Ion energies and electron transmission inferred from a charged oxide trench floor

Model and conventions

A trench with vertical walls is etched into oxide. Potentials are measured from the flat oxide surface beside the opening, which is set to zero, and e is the positive elementary charge. The model rests on these premises:

• The ions are singly charged and enter vertically. Their kinetic energies E in the plane of the opening are distributed uniformly, by flux, from E₁ to E₂.
• The potential along an ion's path rises monotonically to that of the floor. Deflection by fields, collisions and secondary emission are left out.
• The ion and electron fluxes to the flat surface are equal, so ions and electrons enter the opening at the same rate J.
• A fixed fraction T of the entering electrons reaches the floor, with 0 < T < 1, whatever the floor potential.
• No charge leaks away along the surface or through the oxide.

An ion reaches a floor at potential U if E > eU. For E₁ ≤ eU ≤ E₂ the fraction of ions that arrives is therefore

f(U) = ∫ dE/(E₂ − E₁), taken from eU to E₂,
f(U) = (E₂ − eU)/(E₂ − E₁).   (1)

For eU < E₁ the fraction is 1, and for eU > E₂ it is 0. The charge Q of an insulating floor at potential V changes at the rate

dQ/dt = eJ [f(V) − T].

A steady state requires f(V) = T. Since T lies strictly between 0 and 1, the solution lies in the range of equation (1):

eV = E₂ − T(E₂ − E₁).   (2)

Because f falls as V rises, a floor above this potential collects net negative charge and one below it collects net positive charge. Both return to V.

The data

A Monte Carlo feature simulator has left a record that omits E₁, E₂ and T. In three independent runs the floor was held at a prescribed potential, electrons were switched off, and N = 40000 ions with independently drawn energies were launched. A fourth, independent run included electrons and let the floor charge to its steady state. The values below are made for this exercise, with the potential of the fourth run rounded to the volt.

Run | Floor potential | Ions reaching the floor
1 | U₁ = 300 V, held | n₁ = 30062
2 | U₂ = 500 V, held | n₂ = 9953
3 | U₃ = 400 V, held | n₃ = 20071
4 | V = 579 V, floating | not recorded

The standard error of V, including rounding, is σ_V = 1 V. The held potentials carry no error.

Problem

(a) Infer E₁, E₂ and T from runs 1, 2 and 4, and use run 3 to test the straight line in equation (1).
(b) Derive the standard errors of the three parameters.
(c) Find a better potential for run 2 if T is the parameter of interest.

Solution to (a)

The arriving fractions p₁ = n₁/N and p₂ = n₂/N estimate f(U₁) and f(U₂). Their values are 0.7516 and 0.2488. Write D = p₁ − p₂ and ΔU = U₂ − U₁. By equation (1), f has the slope −e/(E₂ − E₁), hence

E₂ − E₁ = eΔU/D.

Setting f(U₁) = p₁ in equation (1) gives E₂ = eU₁ + p₁(E₂ − E₁). Subtracting the width gives E₁. Thus

E₂ = eU₁ + p₁ eΔU/D,   (3)
E₁ = eU₁ − (1 − p₁) eΔU/D.   (4)

The data yield E₂ = 599.0 eV and E₁ = 201.2 eV. Both held potentials and the floating potential, multiplied by e, lie between these limits, as equation (1) requires.

The steady state says that T is the value of the same straight line at V. With s = (V − U₁)/ΔU,

T = p₁ − sD = (1 − s)p₁ + s p₂.   (5)

Here s = 1.395 and T = 0.0502. Since s > 1, the line is extrapolated beyond run 2.

Run 3 lies midway between runs 1 and 2. A straight line predicts p₃ = (p₁ + p₂)/2, so the residual is

r = p₃ − (p₁ + p₂)/2 = 0.0016.

An ion either arrives, with probability f, or does not. The count n is then binomial with variance Nf(1 − f), and the variance of p = n/N is f(1 − f)/N. Replacing f by its estimate gives

v_i = p_i(1 − p_i)/N.   (6)

The runs are independent, so the standard error of r is √[v₃ + (v₁ + v₂)/4] = 0.0029. The residual is smaller in magnitude than this error. Run 3 thus gives no evidence against the straight line at the midpoint.

The arriving fraction f(U) falls linearly from 1 to 0 between U = E₁/e and U = E₂/e, plotted here with the inferred E₁ = 201.2 eV and E₂ = 599.0 eV. The line passes through the points of runs 1 and 2 by construction, and the point of run 3 lies close to it. At the floating potential V = 579 V, beyond run 2, the line has fallen to the inferred transmission T = 0.0502.

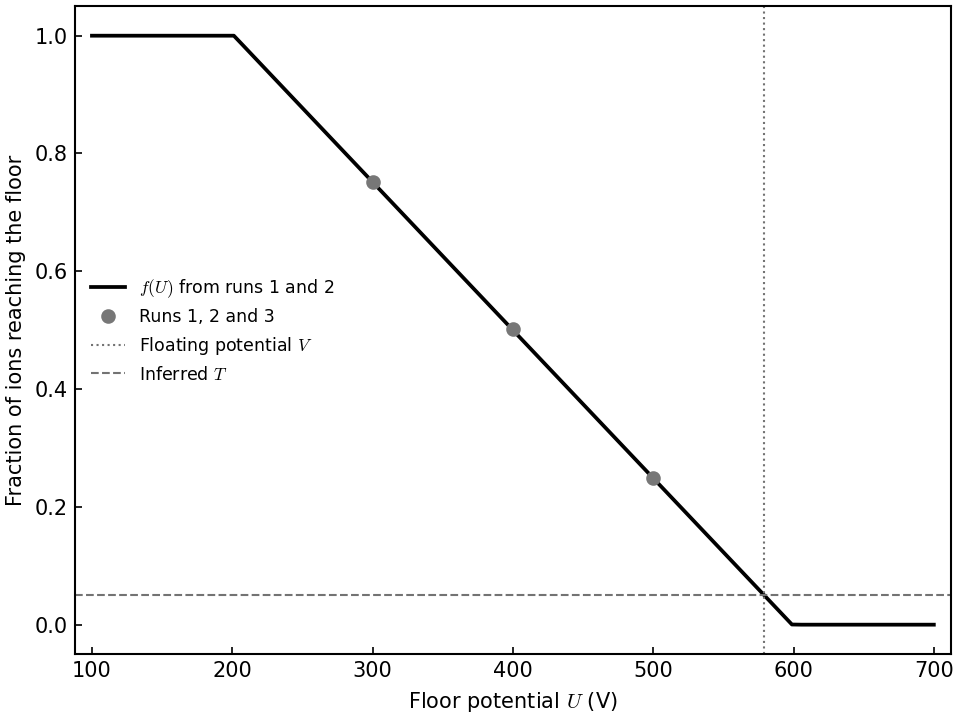

Solution to (b)

Let δp₁, δp₂ and δV be small independent errors with zero mean. Differentiating equations (3) and (4) and keeping first-order terms gives

δE₂ = (eΔU/D²)(−p₂ δp₁ + p₁ δp₂),
δE₁ = (eΔU/D²)[(1 − p₂) δp₁ − (1 − p₁) δp₂].

Squaring and averaging removes the cross terms, because the errors are independent:

σ(E₂) = (eΔU/D²) √(p₂² v₁ + p₁² v₂),
σ(E₁) = (eΔU/D²) √[(1 − p₂)² v₁ + (1 − p₁)² v₂].

These are 1.4 eV for E₂ and 1.4 eV for E₁.

The errors of E₁ and E₂ stem from the same two counts and are not independent. The error of T is therefore derived from equation (5), which contains the independent data themselves:

δT = (1 − s) δp₁ + s δp₂ − (D/ΔU) δV,
σ(T)² = (1 − s)² v₁ + s² v₂ + (D σ_V/ΔU)².   (7)

The first two terms form the counting part, with a square root of 0.0031. The last term is the potential part, with a square root of 0.0025. Together they give σ(T) = 0.0040, which is 8.0 percent of T.

The inferred parameters are:

Parameter | Value | Standard error
E₁ | 201.2 eV | 1.4 eV
E₂ | 599.0 eV | 1.4 eV
T | 0.0502 | 0.0040

By equation (6) the counting part falls as 1/√N. The potential part does not depend on the number of ions in runs 1 and 2. With D/ΔU = e/(E₂ − E₁) it equals eσ_V/(E₂ − E₁), and this remains as N grows without bound. A smaller error then requires a better value of V.

Solution to (c)

Hold the floor of run 2 at the measured potential V. Then U₂ = V and s = 1, and equation (5) becomes T = p₂. The error of run 1 drops out, and the counting part becomes

√[T(1 − T)/N] = 0.0011

for the inferred T and the same N. This is less than half the former counting part. An error in V still shifts the point at which f is sampled, so the potential part stays eσ_V/(E₂ − E₁). The total standard error becomes 0.0027, and the potential part is now the larger of the two.

What leakage would change

Suppose that leakage removes positive charge from the floor at the rate λeJ, with λ ≥ 0 and T + λ < 1. The steady state becomes f(V) = T + λ, so that

eV = E₂ − (T + λ)(E₂ − E₁).

For given E₁, E₂ and T, leakage lowers the floor potential by λ(E₂ − E₁)/e, and equation (2) is an upper estimate of V. In the inverse problem, equation (5) then returns T + λ. Apart from the data errors, the value inferred without leakage is an upper estimate of the electron transmission. A single floating potential cannot separate T from λ, because they enter the balance as a sum.